\section*{Appendix: The spin--orbit sum rule for the $L_{2,3}$ branching ratio}

Angular momenta are in units of $\hbar$. The $L_3$ and $L_2$ edges leave a hole in $2p_{3/2}$ and $2p_{1/2}$, respectively. The intensity $I(L_j)$, with $j=\frac32$ for $L_3$ and $j=\frac12$ for $L_2$, is the absorption cross-section divided by the photon energy, integrated over the edge and averaged over three orthogonal linear polarisations. The premises of the sum rule are:
\begin{itemize}
\item the transitions are electric-dipole transitions from $2p$ to one $d$ shell;
\item the radial matrix element is the same at both edges;
\item the $2p$ shell is full in the ground state;
\item core--valence mixing is neglected, so each final state has its core hole in one level $j$.
\end{itemize}

\subsection*{Problem 1: From final states to empty orbitals}

Let $m,n$ label the ten $d$ spin-orbitals and $k,k'$ the states of the core level $j$. Express $I(L_j)$ as a ground-state expectation value.

\paragraph{Solution.} For polarisation $a=x,y,z$, the part of the dipole operator that opens a hole in level $j$ is
\begin{equation}
T_a^{(j)}=\sum_{m}\sum_{k\in j}\langle m|r_a|k\rangle\,d_m^\dagger p_k .
\label{eq:T}
\end{equation}
The final states of edge $j$ form a complete set for one core hole in that level. Summing the squared amplitudes over them gives
\begin{equation}
\sum_f|\langle f|T_a^{(j)}|g\rangle|^2
=\sum_{mn}\sum_{kk'}\langle k|r_a|m\rangle\langle n|r_a|k'\rangle
\langle p_k^\dagger d_m d_n^\dagger p_{k'}\rangle .
\end{equation}
Moving $p_k^\dagger$ past two $d$ operators leaves the sign unchanged. The full core shell then gives $\langle p_k^\dagger p_{k'}\rangle=\delta_{kk'}$. Define the hole matrix and the edge operator
\begin{equation}
h_{mn}=\langle d_m d_n^\dagger\rangle,\qquad
W_j=\sum_a r_a P_j r_a ,
\label{eq:hW}
\end{equation}
where $P_j$ projects on the core level and $W_j$ is taken between $d$ spin-orbitals. With a constant $K$ common to both edges,
\begin{equation}
I(L_j)=K\,\mathrm{Tr}(hW_j).
\label{eq:trace}
\end{equation}
The trace $\mathrm{Tr}\,h=n_h$ is the number of $d$ holes. If the ground state is a single determinant, $h$ is the projector on its empty orbitals.

For a one-electron operator $O$, the anticommutator gives $\mathrm{Tr}(hO)=\mathrm{Tr}\,O-\langle\sum_{\rm el}O\rangle$. Since $\mathbf l\cdot\mathbf s$ is traceless in the $d$ shell,
\begin{equation}
\Lambda\equiv\mathrm{Tr}(h\,\mathbf l\cdot\mathbf s)
=-\Big\langle\sum_{\rm el}\mathbf l\cdot\mathbf s\Big\rangle .
\label{eq:Lambda}
\end{equation}
This fixes the sign convention: $\Lambda$ sums $\mathbf l\cdot\mathbf s$ over empty orbitals.

\subsection*{Problem 2: The angular part of the dipole operator}

Write the $p$ orbitals as $\sqrt{3/4\pi}\,n_b$ and the $d$ orbitals as $\sqrt{15/8\pi}\,\mathbf n^{T}Q^\mu\mathbf n$, where $\mathbf n$ is the unit vector and the $Q^\mu$ are five real, symmetric, traceless matrices with $\mathrm{Tr}(Q^\mu Q^\nu)=\delta_{\mu\nu}$. Find $\sum_a r_ar_a$ and $\sum_a r_a l_i r_a$ when the intermediate states are the $p$ orbitals.

\paragraph{Solution.} The angular average of four components of $\mathbf n$ gives
\begin{equation}
\int n_an_bn_cn_d\,d\Omega=\frac{4\pi}{15}
(\delta_{ab}\delta_{cd}+\delta_{ac}\delta_{bd}+\delta_{ad}\delta_{bc}).
\end{equation}
Contraction with the traceless $Q^\mu_{cd}$ leaves $(8\pi/15)Q^\mu_{ab}$, so the angular matrix element is
\begin{equation}
\langle d_\mu|n_a|p_b\rangle=\sqrt{\tfrac25}\,Q^\mu_{ab}.
\end{equation}
The factor $\sqrt{2/5}$ and the radial integral are absorbed in $K$. In these units $r_a$ has the elements $Q^\mu_{ab}$, and
\begin{equation}
\Big(\sum_a r_ar_a\Big)_{\mu\nu}=\sum_{ab}Q^\mu_{ab}Q^\nu_{ab}=\delta_{\mu\nu}.
\label{eq:unit}
\end{equation}

On the $p$ orbitals the angular momentum is the antisymmetric matrix $(l_i)_{bc}=-i\epsilon_{ibc}$. Acting on both factors of $\mathbf n$ in a $d$ orbital, it changes $Q$ into $l_iQ+Ql_i^T=[l_i,Q]$. Hence
\begin{equation}
(l_i^{\,d})_{\mu\nu}=\mathrm{Tr}(Q^\mu l_iQ^\nu)-\mathrm{Tr}(Q^\mu Q^\nu l_i).
\end{equation}
Transposing the second trace shows that it equals $-\mathrm{Tr}(Q^\mu l_iQ^\nu)$. The two terms therefore add, and
\begin{equation}
\Big(\sum_a r_al_ir_a\Big)_{\mu\nu}=\mathrm{Tr}(Q^\mu l_iQ^\nu)
=\frac12(l_i^{\,d})_{\mu\nu}.
\label{eq:half}
\end{equation}

\subsection*{Problem 3: The sum rule}

Find $W_{3/2}$ and $W_{1/2}$, and from them the ratio $\rho=I(L_3)/I(L_2)$.

\paragraph{Solution.} In the $p$ shell $\mathbf l\cdot\mathbf s$ equals $\frac12$ for $j=\frac32$ and $-1$ for $j=\frac12$. The projectors are therefore
\begin{equation}
P_{3/2}=\frac{2+2\,\mathbf l\cdot\mathbf s}{3},\qquad
P_{1/2}=\frac{1-2\,\mathbf l\cdot\mathbf s}{3}.
\end{equation}
The dipole operator leaves the spin unchanged. Equations (\ref{eq:unit}) and (\ref{eq:half}) then turn these projectors into $d$-shell operators,
\begin{equation}
W_{3/2}=\frac{2+\mathbf l\cdot\mathbf s}{3},\qquad
W_{1/2}=\frac{1-\mathbf l\cdot\mathbf s}{3}.
\label{eq:W}
\end{equation}
Insertion in (\ref{eq:trace}), with $r=\Lambda/n_h$, gives
\begin{equation}
\boxed{\;\rho=\frac{I(L_3)}{I(L_2)}=\frac{2+r}{1-r},\qquad
r=\frac{\rho-2}{\rho+1}\;}
\label{eq:rule}
\end{equation}

In the $d$ shell $\mathbf l\cdot\mathbf s$ equals $1$ for $d_{5/2}$ and $-\frac32$ for $d_{3/2}$, so $-\frac32\le r\le1$. Three cases follow:
\begin{itemize}
\item $r=0$, no spin--orbit polarisation: $\rho=2$.
\item $r=-\frac32$, pure $d_{3/2}$ holes: $\rho=\frac15$.
\item $r\to1$, pure $d_{5/2}$ holes: $I(L_2)\to0$ and $\rho\to\infty$.
\end{itemize}
The derivation places no condition on correlations within the $d$ shell, since these enter through $h$.

\subsection*{Problem 4: A $j_{\rm eff}=\frac12$ hole in a $d^5$ ion}

In an octahedral field five $d$ electrons occupy the $t_{2g}$ orbitals, and the four $e_g$ spin-orbitals are empty. The remaining hole is in the $j_{\rm eff}=\frac12$ doublet. Neglect mixing between $t_{2g}$ and $e_g$, and find $\rho$.

\paragraph{Solution.} From $l_zx=iy$, $l_zy=-ix$ and $l_zz=0$ one obtains
\begin{equation}
l_z(yz)=-i\,zx,\qquad l_z(zx)=i\,yz,\qquad l_z(xy)=-i(x^2-y^2).
\end{equation}
The last function lies in $e_g$. Within $t_{2g}$, the orbitals $(yz,zx,xy)$ thus transform under $l_z$ as $(x,y,z)$ do, with the opposite sign. Cyclic permutation gives the same for $l_x$ and $l_y$. With $\tilde{\mathbf l}$ the angular momentum of a $p$ shell formed by these three orbitals,
\begin{equation}
\mathbf l\cdot\mathbf s\big|_{t_{2g}}=-\tilde{\mathbf l}\cdot\mathbf s .
\label{eq:t2g}
\end{equation}
The value is $+1$ in the doublet $j_{\rm eff}=\frac12$ and $-\frac12$ in the quartet $j_{\rm eff}=\frac32$. One member of the doublet is
\begin{equation}
|\phi\rangle=\frac{1}{\sqrt3}\big(|xy,\uparrow\rangle+|yz,\downarrow\rangle
+i|zx,\downarrow\rangle\big),
\end{equation}
and its time-reversed partner has the same value of $\mathbf l\cdot\mathbf s$.

In $e_g$, $l_z(x^2-y^2)=4i\,xy$ and $l_z(3z^2-r^2)=0$. Cyclic permutation maps $e_g$ onto itself, so each $l_i$ takes $e_g$ into $t_{2g}$, and the four $e_g$ holes contribute zero. With $n_h=5$ and $\Lambda=1$,
\begin{equation}
r=\frac15,\qquad \rho=\frac{11}{4}=2.75.
\label{eq:jeff}
\end{equation}

\subsection*{Problem 5: A trigonal field}

Let a trigonal field shift the orbital $a_{1g}=(yz+zx+xy)/\sqrt3$ by $\delta$ relative to the other two $t_{2g}$ orbitals. The spin--orbit energy is $\zeta\,\mathbf l\cdot\mathbf s$ with $\zeta>0$. Keep $t_{2g}$ and $e_g$ unmixed, and find $\rho$ when the hole occupies the highest $t_{2g}$ level.

\paragraph{Solution.} Quantise $\tilde{\mathbf l}$ and $\mathbf s$ along the trigonal axis. Then $a_{1g}$ has $\tilde m=0$. In the basis $|0,\uparrow\rangle,|1,\downarrow\rangle$, equation (\ref{eq:t2g}) gives
\begin{equation}
H=\begin{pmatrix}\delta&-\zeta/\sqrt2\\-\zeta/\sqrt2&\zeta/2\end{pmatrix}.
\end{equation}
Its upper eigenvalue is
\begin{equation}
E=\frac12\Big[\delta+\frac{\zeta}{2}
+\sqrt{\Big(\delta-\frac{\zeta}{2}\Big)^2+2\zeta^2}\,\Big].
\end{equation}
Time reversal gives a second state at the same energy. The remaining pair, $|1,\uparrow\rangle$ and $|{-1},\downarrow\rangle$, lies at $-\zeta/2$. Since $E$ is at least as large as the diagonal element $\zeta/2$, it is the highest level.

By the Hellmann--Feynman theorem the hole contributes $q=\partial E/\partial\zeta$. With $y=\delta/\zeta$,
\begin{equation}
q=\frac14+\frac{9-2y}{4\sqrt{(2y-1)^2+8}},\qquad
\rho=\frac{10+q}{5-q}.
\label{eq:trig}
\end{equation}
At $y=0$ this returns $q=1$ and equation (\ref{eq:jeff}). Within $t_{2g}$ the largest eigenvalue of $\mathbf l\cdot\mathbf s$ is $1$. Without $e_g$ mixing, therefore, $\rho\le\frac{11}{4}$ for every state of the single $t_{2g}$ hole.

\subsection*{Problem 6: Mixing with the $e_g$ orbitals}

Set $\delta=0$, place $e_g$ at an energy $\Delta>0$ above $t_{2g}$, and keep all matrix elements of $\zeta\,\mathbf l\cdot\mathbf s$. Fill the five lowest spin-orbitals and find $r$.

\paragraph{Solution.} The doublet $j_{\rm eff}=\frac12$ has $\langle\mathbf l\cdot\mathbf s\rangle=1$, the largest eigenvalue in the whole $d$ shell. A state whose expectation value equals the largest eigenvalue is an eigenvector, so the doublet does not mix with $e_g$ and stays at energy $\zeta$.

On the other eight spin-orbitals, $O=\mathbf l\cdot\mathbf s$ has the eigenvalues $1$ and $-\frac32$, so that
\begin{equation}
O^2=\frac32-\frac12O .
\end{equation}
Let $B$ be the block of $O$ that couples the quartet $j_{\rm eff}=\frac32$ to $e_g$. The $e_g$ block of this identity reads $BB^\dagger=\frac32$, because $O$ vanishes within $e_g$. Thus $B$ is $\sqrt{3/2}$ times a unitary matrix. A suitable choice of basis leaves four equal problems,
\begin{equation}
H=\begin{pmatrix}-\zeta/2&\sqrt{3/2}\,\zeta\\
\sqrt{3/2}\,\zeta&\Delta\end{pmatrix}.
\end{equation}
The determinant of $H-\zeta$ is $-\frac32\zeta\Delta<0$, so the doublet lies between the two eigenvalues. The filled orbitals are the lower quartet and one member of the doublet.

With $u=5\zeta/(2\Delta)$ the upper eigenvalue is
\begin{equation}
E_+=\frac12\Big[\Delta-\frac{\zeta}{2}
+\Delta\sqrt{1+\tfrac25u+u^2}\,\Big].
\end{equation}
Each of the four upper holes contributes $\partial E_+/\partial\zeta$, and the hole in the doublet contributes $1$. The sum, divided by $n_h=5$, is
\begin{equation}
r=\frac{1+5u}{5\sqrt{1+\frac25u+u^2}},\qquad
\frac{dr}{du}=\frac{24}{25\,(1+\frac25u+u^2)^{3/2}}>0 .
\label{eq:mix}
\end{equation}
Mixing therefore raises $r$ steadily from $\frac15$ at $u=0$ towards $1$ as $u\to\infty$, where all five holes are $d_{5/2}$.

\subsection*{Problem 7: Ru $L_{2,3}$ edges of $\alpha$-RuCl$_3$}

Treat a Ru site of $\alpha$-RuCl$_3$ as a low-spin $4d^5$ ion, the formal count for Ru$^{3+}$ with three Cl$^-$. Take the model parameters $\zeta=150$~meV, $\Delta=2.5$~eV and $|\delta|=50$~meV, all assumed. (a) Find $\rho$ without and with $e_g$ mixing. (b) Interpret a supposed reading $\rho=3.2$.

\paragraph{Solution.} (a) Without $e_g$ mixing, equation (\ref{eq:trig}) applies. With mixing, take the ten-orbital Hamiltonian
\begin{equation}
H=\Delta\,P_{e_g}+\delta\,|a_{1g}\rangle\langle a_{1g}|+\zeta\,\mathbf l\cdot\mathbf s ,
\label{eq:ten}
\end{equation}
where the second term is the same for both spins and the model contains no trigonal coupling between $t_{2g}$ and $e_g$. The five highest eigenvalues $E_5,\dots,E_9$, counted upwards from $E_0$, belong to the holes, so
\begin{equation}
r=\frac15\,\frac{\partial}{\partial\zeta}\sum_{k=5}^{9}E_k .
\end{equation}
Numerical diagonalisation and equation (\ref{eq:rule}) give:

\begin{center}
\begin{tabular}{ccc}
\hline
$\delta$ (meV) & $\rho$, unmixed & $\rho$, with $e_g$ mixing\\
\hline
$-50$ & 2.74 & 3.50\\
$0$ & 2.75 & 3.52\\
$50$ & 2.73 & 3.50\\
\hline
\end{tabular}
\end{center}

For $\delta=0$ the mixed value also follows from equation (\ref{eq:mix}) with $r=0.336$. In each row of this model the mixing raises the ratio.

(b) Inverting the sum rule gives
\begin{equation}
r=\frac{\rho-2}{\rho+1}=0.286,\qquad \Lambda=5r=1.43.
\end{equation}
The electrons then have $\langle\sum_{\rm el}\mathbf l\cdot\mathbf s\rangle=-1.43$. Because $\Lambda$ exceeds $1$, a single $t_{2g}$ hole with four unmixed $e_g$ holes cannot account for the supposed reading under the stated premises. In the cubic model, equation (\ref{eq:mix}) has one solution for this $r$, since $r$ rises steadily with $u$:
\begin{equation}
u=0.0921,\qquad \frac{\zeta}{\Delta}=\frac{2u}{5}=0.0368.
\end{equation}
With the assumed $\Delta$ this corresponds to $\zeta=92.1$~meV. The sum rule alone fixes $\Lambda/n_h$; the value of $\zeta$ also rests on the cubic single-determinant model and on $\Delta$.

With $e_g$ mixing the ratio $\rho$ climbs steadily as $\zeta$ grows, whereas without mixing it stays at $\frac{11}{4}$; both are plotted for $\delta=0$, with $\Delta$ held at 2.5 eV. The mixed curve crosses the supposed reading $\rho=3.2$ at $\zeta=92.1$ meV, below the 150 meV assumed in (a).

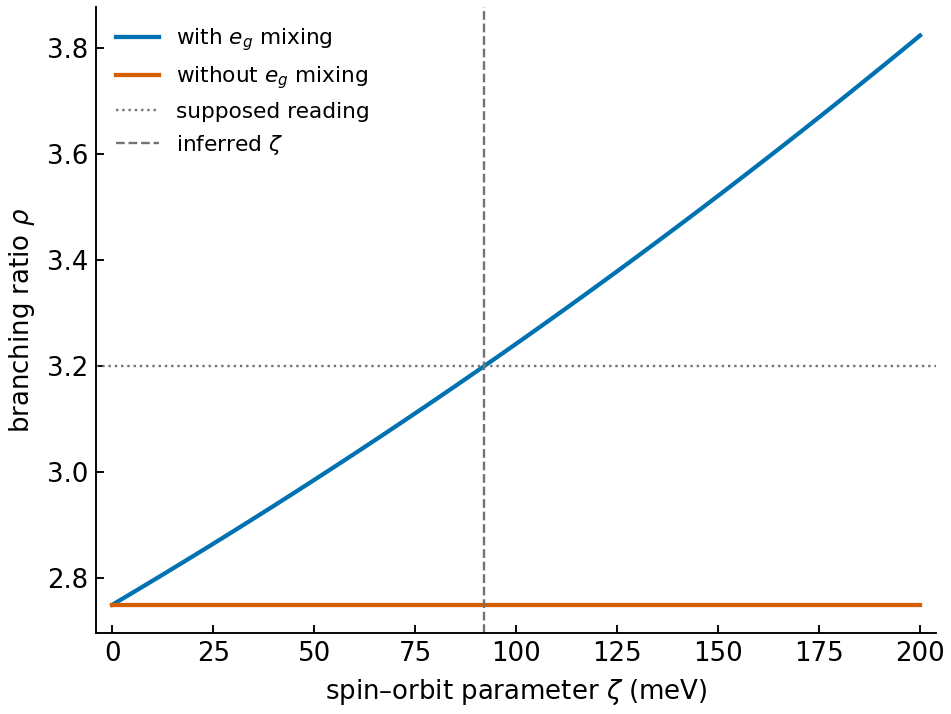

